# Self-dilution of a drifting ion cloud

## Problem 1. The density that travels with an ion

**Lecturer:** A dielectric of uniform, constant permittivity $\varepsilon$ fills the gap between plane electrodes at $x=0$ and $x=L$. The voltage $V$ is the potential of the left electrode minus that of the right one. The dielectric contains ions of one kind, with charge $q>0$. We describe them by a number density $n(x,t)$ that is smooth inside the cloud and does not vary parallel to the electrodes. Each ion moves with velocity $v=\mu E$, where $E(x,t)$ is the $x$ component of the electrostatic field and the mobility $\mu>0$ is constant. Inside the dielectric there is no diffusion, no trapping, no creation or removal of ions and no other charge.

Find how the density at the position of a chosen ion changes with time.

### Solution

**Student:** Conservation of ions and Gauss's law give

$$\frac{\partial n}{\partial t}+\frac{\partial (nv)}{\partial x}=0,\qquad \frac{\partial E}{\partial x}=\frac{qn}{\varepsilon}.\tag{1}$$

But I cannot find $E$ without a boundary condition, so surely I need the voltage first.

**Lecturer:** Differentiate along the ion's path before you solve for the field. Write $d/dt=\partial/\partial t+v\,\partial/\partial x$ for that derivative, and expand the product in the first equation.

**Student:** That leaves $dn/dt=-n\,\partial v/\partial x=-\mu n\,\partial E/\partial x$. The gradient of the field appears, and Gauss's law fixes it from the local density:

$$\frac{dn}{dt}=-Kn^2,\qquad K\equiv\frac{q\mu}{\varepsilon}.\tag{2}$$

**Lecturer:** Divide by $-n^2$, and the left side becomes $d(1/n)/dt$. With $n(t)$ denoting the density at the chosen ion, integration gives

$$\boxed{\frac{1}{n(t)}=\frac{1}{n(0)}+\frac{q\mu t}{\varepsilon}}\tag{3}$$

for as long as that ion stays in the dielectric. The volume per ion, $1/n$, grows at the constant rate $K$. We used no boundary condition, so neither $V$ nor $L$ enters.

**Student:** I distrust that. Charge in a medium of fixed conductivity decays exponentially, with a time constant equal to the permittivity divided by the conductivity. Where is the exponential?

**Lecturer:** Here the conductivity is $q\mu n$, and it falls together with the charge that it carries away. Define the relaxation time with the initial conductivity, and (3) becomes

$$n(t)=\frac{n(0)}{1+t/\tau},\qquad \tau=\frac{1}{Kn(0)}=\frac{\varepsilon}{q\mu n(0)}.\tag{4}$$

The density is halved at $t=\tau$, quartered at $3\tau$ and reduced to one eighth at $7\tau$. Each halving takes twice as long as the one before.

## Problem 2. Why the voltage cancels

**Lecturer:** Let the cloud contain $N$ ions per unit area and occupy one interval that touches neither electrode. Allow the voltage to vary in time. Find the distance between two chosen ions, and recover (3) from it.

### Solution

**Lecturer:** Label each ion by the number of ions per unit area on its left,

$$s(x,t)=\int_0^x n(x',t)\,dx',\qquad 0\le s\le N.$$

No ions cross $x=0$, so the continuity equation gives $\partial s/\partial t=-nv$. Since $\partial s/\partial x=n$, we have $ds/dt=-nv+vn=0$: an ion keeps its label.

**Student:** Then I integrate Gauss's law from the left electrode, where I call the field $E_0(t)$. The ion with label $s$ feels the field $E_0+qs/\varepsilon$ and has the velocity

$$v(s,t)=\mu E_0(t)+Ks.\tag{5}$$

Its position is

$$x(s,t)=x(s,0)+\mu\int_0^t E_0(t')\,dt'+Kst.$$

But the cloud induces charge on both electrodes, and that charge changes as the cloud moves. Have we left it out?

**Lecturer:** It is contained in $E_0$. In this geometry the charge on each electrode is a uniform sheet, whose field is the same everywhere in the gap. The applied voltage and the induced charge therefore add the same displacement to every ion. Subtract the positions of two ions whose labels differ by $\Delta s>0$.

**Student:** The integral drops out, and their distance is

$$\Delta x(t)=\Delta x(0)+K\,\Delta s\,t.\tag{6}$$

They separate at a constant speed set by the charge between them.

**Lecturer:** Now divide by $\Delta s$ and let $\Delta s$ tend to zero. Because $\partial x/\partial s=1/n$, the result is (3).

**Student:** Both derivations would break down if one ion overtook another. Could a sudden reversal of the voltage cause that?

**Lecturer:** Equation (6) holds for any history of $E_0$, and its right side increases with time. Ions that start apart move farther apart, so their order is preserved and the density stays finite.

## Problem 3. The ceiling on the density

**Lecturer:** Find an upper bound on the density at an ion that has drifted for a time $t$, valid for any initial density. Then find what becomes of the contrast between a denser and a thinner part of the cloud.

### Solution

**Student:** I doubt that there is such a bound. If I start with a higher density, I should have a higher density later.

**Lecturer:** You do, but $1/n(0)$ is positive however large you make $n(0)$. Dropping it from (3) gives

$$n(t)<n_{\max}(t)\equiv\frac{1}{Kt}=\frac{\varepsilon}{q\mu t}.\tag{7}$$

By (4), the fraction of this ceiling that the density reaches is $n/n_{\max}=t/(t+\tau)$. Raising the initial density shortens $\tau$ and brings that fraction closer to one.

**Student:** For the contrast I take ions $a$ and $b$ with $n_a(0)>n_b(0)$. Both reciprocal densities grow by $Kt$, so their difference is constant. Doesn't that mean the cloud remembers its initial shape?

**Lecturer:** The difference survives, but it is a shrinking fraction of either reciprocal density. Form the ratio:

$$\frac{n_a(t)}{n_b(t)}-1=\frac{1/n_b(0)-1/n_a(0)}{1/n_a(0)+Kt}.$$

The right side stays positive and decreases with time. While both ions remain in the dielectric, the denser part stays denser and the relative contrast between the two fades.

## Problem 4. Steady leakage current

**Student:** I have a counterexample. Let the left electrode inject ions steadily and the right one absorb them. Then the density at each position is constant in time, and it depends on the voltage. That seems to contradict (3) twice.

**Lecturer:** Make that the problem. For a steady current density $J>0$ and a field $E_0>0$ at the injecting electrode, find the density as a function of the time since an ion entered. Then take the limit $E_0\to0$ and find the density at the exit.

### Solution

**Student:** The current density $J=q\mu nE$ is the same at every $x$. Eliminating $n$ from Gauss's law gives $E\,dE/dx=J/(\varepsilon\mu)$, so

$$E(x)=\sqrt{E_0^2+\frac{2Jx}{\varepsilon\mu}},\qquad \frac1n=\frac{q\mu E}{J}.$$

With $dx=(\varepsilon\mu E/J)\,dE$, the time an ion takes to reach $x$ is

$$t=\int_0^x\frac{dx'}{\mu E(x')}=\frac{\varepsilon}{J}\,\bigl[E(x)-E_0\bigr].$$

**Lecturer:** Solve that for $E$ and insert it in your expression for $1/n$.

**Student:** I get $1/n=q\mu E_0/J+q\mu t/\varepsilon$. The first term is the reciprocal density at entry, so this is (3) again. The profile stands still while each ion moves through it toward lower density.

**Lecturer:** That answers your first objection. For the second, let $E_0\to0$, so that $E\propto\sqrt{x}$. The condition $V=\int_0^L E\,dx$ then gives $E(L)=\frac{3}{2}\,\frac{V}{L}$, and the current density and transit time are

$$J=\frac{9\varepsilon\mu V^2}{8L^3},\qquad t_{\mathrm{tr}}=\frac{\varepsilon E(L)}{J}=\frac{4}{3}\,\frac{L^2}{\mu V}.$$

The first relation is the Mott–Gurney law. The density at the exit is

$$n(L)=\frac{J}{q\mu E(L)}=\frac{3}{4}\,\frac{\varepsilon V}{qL^2}=\frac{1}{Kt_{\mathrm{tr}}}.$$

It equals the ceiling (7), because the density at entry diverges in this limit. It depends on $V$ and $L$ through the time the ions have spent in the dielectric when they arrive.

## Problem 5. Where the cloud goes

**Lecturer:** Return to the cloud of Problem 2, with no injection. At $t=0$ let it be a uniform slab of density $n_0$ and width $w_0<L$, centred in the gap, so that $N=n_0w_0$. Hold the voltage constant at $V\ge0$. Find the width, the position and the time of first contact with an electrode.

### Solution

**Student:** Every ion starts at the same density, so by (3) the slab stays uniform. Applying (6) to its two edges gives the width

$$w(t)=w_0+KNt=w_0\left(1+\frac{t}{\tau}\right).\tag{8}$$

For the position I expect the centre to move at $\mu V/L$, since the forces between the ions cancel in pairs.

**Lecturer:** They do cancel, but the induced charge on the electrodes also acts on the cloud. To include it we need $E_0$. Define the centroid $X=N^{-1}\int_0^L xn\,dx$. Integration by parts gives $\int_0^L s\,dx=N(L-X)$, and therefore

$$V=\int_0^L E\,dx=E_0L+\frac{qN}{\varepsilon}(L-X).$$

Hence

$$E_0=\frac VL-\frac{qN}{\varepsilon}\left(1-\frac XL\right).\tag{9}$$

Now average (5) over the ions.

**Student:** The mean label is $N/2$, so $dX/dt=\mu E_0+KN/2$. With (9) this becomes

$$\frac{dX}{dt}=\frac{\mu V}{L}+\frac{KN}{L}\left(X-\frac L2\right).$$

The second term pulls the cloud toward the nearer electrode, and my guess missed it. The solution with $X(0)=L/2$ is

$$X(t)=\frac L2+\frac{\varepsilon V}{qN}\left[\exp\left(\frac{KNt}{L}\right)-1\right].\tag{10}$$

**Lecturer:** The edges lie at $X\pm w/2$. For $V>0$ the centroid moves to the right, so the right edge arrives first. Its contact time $t_c$ satisfies

$$\frac{\varepsilon V}{qN}\left[\exp\left(\frac{KNt_c}{L}\right)-1\right]+\frac{w_0+KNt_c}{2}=\frac L2.\tag{11}$$

The left side starts below $L/2$ and increases without bound, so there is one positive root. Raising $V$ raises the left side at any positive time and shortens $t_c$. At $V=0$ both edges arrive together, at $t_c=(L-w_0)/(KN)$.

**Student:** So the voltage does limit the dilution law, by ending it at $t_c$.

**Lecturer:** It ends (8) and (10), which assume a fixed number of ions in the gap. Equation (3) came from the local equations (1). If the electrodes absorb the ions that reach them, (3) continues to hold for each ion that has not yet arrived.

## Problem 6. What makes a cloud dense

**Student:** Diffusion also widens a cloud, and we excluded it by assumption. How would I compare it with the spreading we have found?

**Lecturer:** Add it for this problem. Take an unbounded dielectric with a uniform applied field, and a cloud whose density falls off rapidly at large distances. Let the ion flux be $nv-D\,\partial n/\partial x$, with the Einstein relation $D=\mu k_BT/q$ at temperature $T$, where $k_B$ is Boltzmann's constant. Compare the contributions of drift and diffusion to the growth of the variance, at an instant when the cloud is a uniform slab of width $w$.

### Solution

**Student:** The variance is $\sigma^2=N^{-1}\int(x-X)^2n\,dx$, with the integral over the whole axis. The motion of $X$ contributes nothing to its derivative, because $\int(x-X)\,n\,dx=0$. I use the continuity equation with the new flux and integrate by parts, once for the drift term and twice for the diffusion term:

$$\frac{d\sigma^2}{dt}=\frac2N\int(x-X)\,nv\,dx+2D.$$

**Lecturer:** Gauss's law still gives the velocity (5), with $s$ now counted from the far left. Its uniform part drops out of the integral. For a uniform slab, $x-X=w(s/N-1/2)$ and $n\,dx=ds$, so

$$\frac{d\sigma^2}{dt}=\frac{2Kw}{N}\int_0^N\left(\frac sN-\frac12\right)s\,ds+2D=\frac{KNw}{6}+2D.$$

The drift term agrees with (8), since a uniform slab has $\sigma^2=w^2/12$. The ratio of the diffusion term to the drift term is

$$r=\frac{12D}{KNw}=\frac{12\,\varepsilon k_BT}{q^2Nw}.\tag{12}$$

We call a slab dense when $r\ll1$.

**Student:** The mobility has cancelled. But the cloud dilutes itself, so won't it soon stop being dense in this sense?

**Lecturer:** Evaluate (12) on the drift solution. There $N$ is fixed and $w$ grows, so $r(t)=r(0)/(1+t/\tau)$ decreases. The field difference across the slab stays at $qN/\varepsilon$ while the distance over which it acts increases. This ratio compares rates of growth of the variance of the whole cloud; the pointwise law (3) retains its premise $D=0$.

## Problem 7. Dense Ag⁺ cloud in amorphous silica

**Lecturer:** Model amorphous silica as a dielectric that meets the premises of Problem 1. Give it an assumed relative permittivity of 4 and give the Ag⁺ ions an assumed mobility of 1.0 × 10⁻¹⁴ cm²/(V s) at 400 K. The charge $q$ is one elementary charge. The results below belong to this model, since they rest on the assumed parameters.

The ions initially form a centred, uniform slab with density 5.0 × 10¹⁸ cm⁻³ and width 20 nm. Consider three cells:

- A has a gap of 200 nm and zero voltage.
- B has a gap of 200 nm and a voltage of 20 V.
- C has a gap of 400 nm and a voltage of 20 V.

Check that the cloud is dense. Then find its edges and its density in each cell after 180 s.

### Solution

**Student:** The number of ions per unit area is $N=n_0w_0$ = 1.00 × 10¹³ cm⁻². Equation (12) gives an initial ratio $r$ = 0.0457, so diffusion contributes less than one twentieth as much as drift to the initial growth of the variance.

The dilution constant is $K$ = 4.52 × 10⁻²¹ cm³/s, and the first halving takes $\tau$ = 44.2 s. I find the contact times from (11) and the edges $X\pm w/2$ from (8) and (10). The last three columns refer to $t$ = 180 s.

| Cell | Contact time (s) | Left edge (nm) | Right edge (nm) | Density $N/w$ (cm⁻³) |
|---|---|---|---|---|
| A | 398 | 49.3 | 150.7 | 9.86 × 10¹⁷ |
| B | 250 | 71.5 | 172.9 | 9.86 × 10¹⁷ |
| C | 635 | 159.3 | 260.7 | 9.86 × 10¹⁷ |

All three contact times exceed the observation time, so (8) and (10) apply. But cell B looks wrong. Its left edge started at 90.0 nm and has moved to the left, although the applied field pushes positive ions to the right.

**Lecturer:** Compare the fields. The applied field in B is $V/L$ = 0.100 V/nm, while the field difference across the cloud is $qN/\varepsilon$ = 0.452 V/nm. With $X=L/2$, equation (9) subtracts half of the second from the first. The left edge therefore starts in a field of −0.126 V/nm, and the repulsion of the other ions drives it against the applied field.

**Student:** Then let me try to keep the density high by packing the same ions into a slab ten times thinner.

**Lecturer:** Stay within the drift model and keep $N$ fixed. The centroid (10) is unchanged and the slab is narrower at every time, so it is still clear of the electrodes at 180 s. Equation (3) gives it a density of 1.20 × 10¹⁸ cm⁻³. Your initial factor of ten has shrunk to 1.22, and the density lies below the ceiling (7), which is 1.23 × 10¹⁸ cm⁻³ at that time.

The time $t$ runs up to 180 s in the logarithmic plot, which shows the density (3) for the original slab and for slabs initially three and ten times thinner, all with $N$ = 1.00 × 10¹³ cm⁻² and $K$ = 4.52 × 10⁻²¹ cm³/s. The original slab halves its density at $\tau$ = 44.2 s, and the denser ones do so sooner. The three curves draw together as they approach the same ceiling $1/(Kt)$ from below.

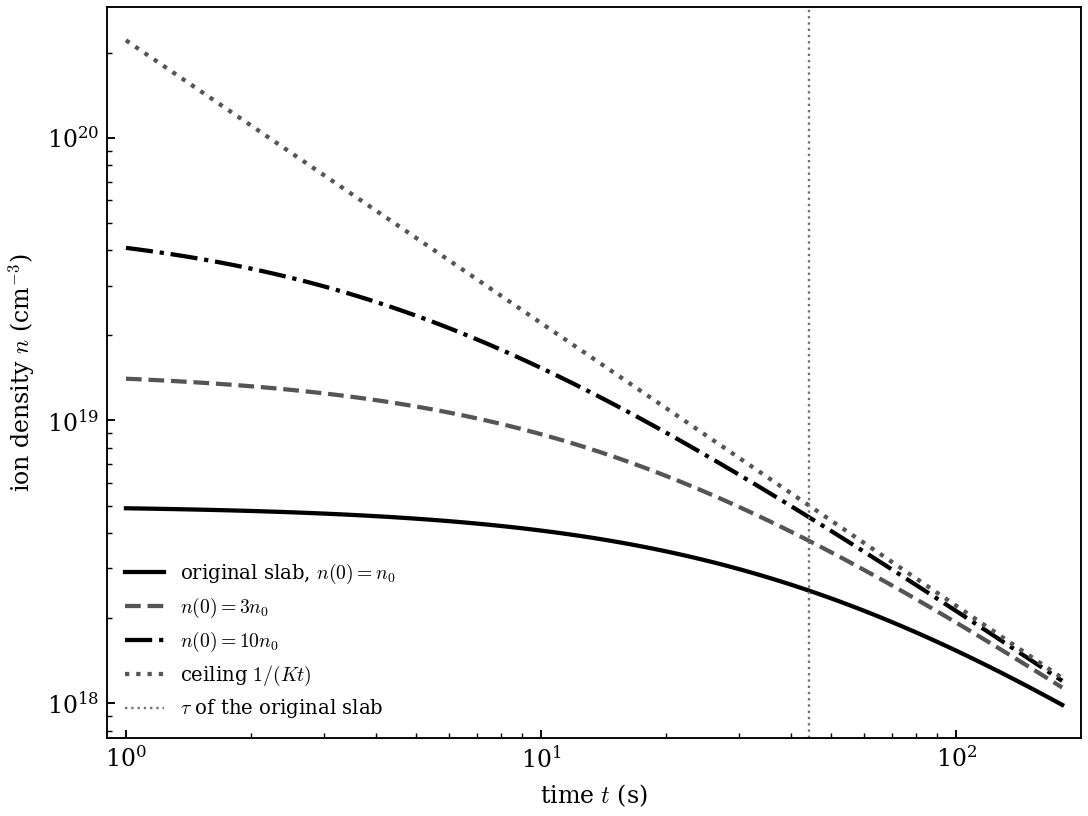

**Student:** So for the original slab, the voltage and the gap decide where the ions are and when they first reach an electrode. In all three cells the width after 180 s is 101 nm, and the density follows without using either $V$ or $L$:

$$n(t)=\left(\frac1{n_0}+\frac{q\mu t}{\varepsilon}\right)^{-1}.$$

The model Ag⁺ cloud has diluted itself by a factor of 5.07, to 9.86 × 10¹⁷ cm⁻³.